# Pumping-limited degassing of a Sieverts wall

## Statement

A metal of volume $V_w$ holds dissolved hydrogen at the uniform concentration $c$, counted in **atoms** per volume. It stays in equilibrium with hydrogen gas, counted in **molecules** H₂, at the pressure

$$p=\left(\frac{c}{K_s}\right)^2 ,$$

where $K_s$ is the Sieverts constant. A pump removes the gas at the constant volume flow $S$, measured at the gas temperature $T_g$ and the pressure $p$. With $c=c_0$ and $p=p_0=(c_0/K_s)^2$ at $t=0$,

$$c(t)=\frac{c_0}{1+t/\tau},\qquad p(t)=\frac{p_0}{(1+t/\tau)^2},\qquad \tau=\frac{kT_gV_wK_s^2}{2Sc_0}.$$

The time needed to reach a lower concentration $c_1$ is

$$t_1=\tau\left(\frac{c_0}{c_1}-1\right)=\frac{kT_gV_wK_s^2}{2S}\left(\frac1{c_1}-\frac1{c_0}\right).$$

At long times the pressure falls as $1/t^2$. The diffusion coefficient does not appear, because the concentration is taken as uniform: within this model, faster diffusion does not shorten the process.

**Premises.** The temperature, $K_s$ and $S$ are constant. The gas is ideal, and $p$ is its hydrogen pressure. No hydrogen enters from elsewhere or returns from the pump. The hydrogen stored in the gas space is left out of the balance; its effect on $t_1$ is derived in the last section.

## The setting

A large batch of 316L parts in a vacuum furnace at 1220 K is represented by a model metal. Its properties and those of the furnace are assumed, so the results belong to the model. The gas has the furnace temperature, $T_g=T$, and $S$ refers to gas at that temperature.

| Quantity | Value | Status |
|---|---:|---|
| Metal volume $V_w$ | 0.2 m³ | assumed |
| Pumping speed $S$ | 0.1 m³/s | assumed |
| Reference pressure $p_r$ | 1 Pa | assumed |
| Concentration $c_r$ in equilibrium at $p_r$ | 10²³ m⁻³ | assumed |
| Initial concentration $c_0$ | 2 × 10²³ m⁻³ | assumed |
| Target concentration $c_1$ | 2 × 10²¹ m⁻³ | given |

The reference pair fixes $K_s=c_r/\sqrt{p_r}$. The initial pressure is then 4 Pa, the pressure at the target is 4.00 × 10⁻⁴ Pa, and $\tau$ is 842 s. The question is how long the batch must be pumped to reach $c_1$.

## An attempt that is wrong

**This attempt contains an error, and its answer is wrong.**

At the start the pump removes $Sp_0/(kT_g)$ molecules per time. Each molecule carries two atoms, so the metal loses hydrogen at the initial rate

$$-\left.\frac{dc}{dt}\right|_{0}=\frac{2Sp_0}{kT_gV_w}=\frac{c_0}{\tau}.$$

The loss is then taken as proportional to the hydrogen that remains:

$$\frac{dc}{dt}=-\frac{c}{\tau}\qquad\text{(wrong)}.$$

This gives an exponential decay and a logarithmic pumping time:

$$c=c_0e^{-t/\tau},\qquad t_{\rm wrong}=\tau\ln\frac{c_0}{c_1}\qquad\text{(wrong)}.$$

For the model batch the attempt yields 1.08 h. This is the wrong answer.

## The symptom

The atoms lost by the metal must equal the atoms taken by the pump. Under the wrong decay, Sieverts' law gives the pressure $p=p_0e^{-2t/\tau}$. Up to time $t$ the pump therefore takes

$$\int_0^t\frac{2Sp_0}{kT_g}e^{-2t'/\tau}\,dt'
=\frac{V_wc_0}{2}\left(1-e^{-2t/\tau}\right)$$

atoms, while the metal loses $V_wc_0(1-e^{-t/\tau})$. Their ratio is

$$\frac{\text{atoms pumped}}{\text{atoms lost}}=\frac{1+e^{-t/\tau}}{2}.$$

The ratio tends to 1 as $t\to0$, which is why a check of the initial rate does not reveal the error. It falls below 1 at every later time and tends to $1/2$. In the end half of the hydrogen has left the metal without passing through the pump. For the model batch that half amounts to 2.00 × 10²² atoms, and the balance used in the attempt has no other place for them.

## The faulty line

The faulty line is $dc/dt=-c/\tau$. It matches the correct rate at $t=0$ and then keeps the ratio of rate to concentration fixed. Sieverts' law makes that ratio depend on the concentration:

$$-\frac1c\frac{dc}{dt}=\frac{2Sc}{kT_gV_wK_s^2}=\frac1\tau\,\frac{c}{c_0}.$$

When the concentration has fallen by a factor of 100, the fractional loss per time has fallen by the same factor. The exponential calculation retains its initial value.

The cause is the dissociation of the molecule. Equilibrium of H₂ with two dissolved atoms requires $\mu_{\mathrm{H_2}}=2\mu_{\mathrm H}$. For an ideal gas and an ideal dilute solution, the two sides vary as $kT\ln p$ and $2kT\ln c$ at fixed temperature. Hence $p\propto c^2$, and a pump of constant speed removes hydrogen at a rate proportional to $c^2$.

## The mended derivation

**Balance.** The metal contains $V_wc$ atoms. The pump takes $2Sp/(kT_g)$ atoms per time, so

$$V_w\frac{dc}{dt}=-\frac{2S}{kT_g}\,p=-\frac{2S}{kT_gK_s^2}\,c^2.$$

**Separation.** Division by $-V_wc^2$ turns the left side into the derivative of $1/c$:

$$\frac{d}{dt}\left(\frac1c\right)=\frac{2S}{kT_gV_wK_s^2}.$$

**Integration.** The right side is constant. With $c(0)=c_0$,

$$\frac1c=\frac1{c_0}+\frac{2St}{kT_gV_wK_s^2}
=\frac1{c_0}\left(1+\frac t\tau\right).$$

Inversion gives the stated concentration, and $p=(c/K_s)^2$ gives the stated pressure. Setting $c=c_1$ and solving for $t$ gives $t_1$.

**Check of the balance.** The total number of atoms pumped is now

$$\frac{V_wc_0}{\tau}\int_0^\infty\frac{dt}{(1+t/\tau)^2}=V_wc_0,$$

which is the whole initial content. The missing half is recovered.

**Long times.** For $t\gg\tau$ the 1 in the denominator drops out, and

$$p\simeq\left(\frac{kT_gV_wK_s}{2S}\right)^2\frac1{t^2}.$$

The initial concentration has cancelled from this limit. A tenfold longer time lowers the limiting pressure by a factor of 100.

**A straight line for pressure readings.** Since $p^{-1/2}=K_s/c$,

$$\frac{1}{\sqrt p}=\frac1{\sqrt{p_0}}+\frac{2S}{kT_gV_wK_s}\,t.$$

Under the stated premises, $1/\sqrt p$ plotted against time is a straight line whose slope does not depend on $c_0$. The exponential attempt would instead make $\ln p$ linear in time.

**Successive halvings.** The time from $c$ to $c/2$ is

$$t_{1/2}(c)=\tau\,\frac{c_0}{c}=\frac{kT_gV_wK_s^2}{2Sc}.$$

Each halving takes twice as long as the one before. An exponential decay would give them all the same duration.

## Size of the error

The correct pumping time for the model batch is 23.2 h. The comparison with the wrong attempt is:

| Quantity | Exponential attempt (wrong) | Quadratic rate |
|---|---:|---:|
| Time to reach $c_1$ | 1.08 h | 23.2 h |
| Concentration after 1.08 h | 2 × 10²¹ m⁻³ | 3.57 × 10²² m⁻³ |
| Pressure after 1.08 h | 4.00 × 10⁻⁴ Pa | 0.127 Pa |

The correct time is longer by a factor of 21.5. If pumping stops at the wrong time, the concentration is 17.8 times the target. The pressure is 318 times its target value, the square of the concentration factor.

With $r=c_0/c_1>1$, the ratio of the two times is

$$\frac{t_1}{t_{\rm wrong}}=\frac{r-1}{\ln r}=\int_0^1r^s\,ds.$$

The integrand exceeds 1 for $0<s\le1$ and grows with $r$. The wrong time is therefore too short for every target below $c_0$, and the error factor grows as the target is lowered.

How does the pumping time depend on the target concentration? The plot shows $t_1$ and $t_{\rm wrong}$ against $c_1$ for the model batch, with $c_0$ = 2 × 10²³ m⁻³, $V_w$ = 0.2 m³, $S$ = 0.1 m³/s, $T_g$ = 1220 K and the same $K_s$ throughout. Towards lower targets the correct time rises much more steeply than the wrong one, so the gap between the curves widens.

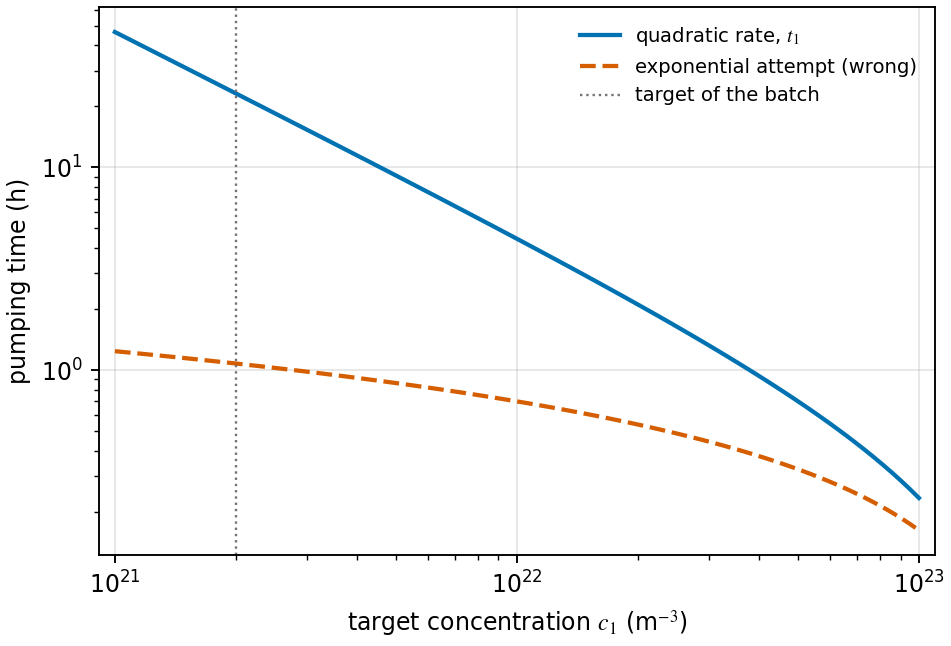

The last halving, from $2c_1$ to $c_1$, takes 11.7 h of the correct time. Starting with half the initial concentration would save one interval $\tau$, because $1/c_0$ in the formula for $t_1$ becomes $2/c_0$. Doubling $S$ would halve the whole time.

**Hydrogen in the gas space.** Let the furnace have a free volume $V_g$ at temperature $T_g$. The gas then stores $2V_gp/(kT_g)$ atoms, and the balance becomes

$$\frac{d}{dt}\left(V_wc+\frac{2V_gc^2}{kT_gK_s^2}\right)=-\frac{2Sc^2}{kT_gK_s^2}.$$

Separation and integration from $c_0$ to $c_1$ give

$$t_1=\tau\left(\frac{c_0}{c_1}-1\right)+\frac{2V_g}{S}\ln\frac{c_0}{c_1}.$$

For an assumed free volume of 1 m³ the added term is 92.1 s, or 0.110 percent of the time found without it. The error of the exponential attempt thus remains when the gas space is included.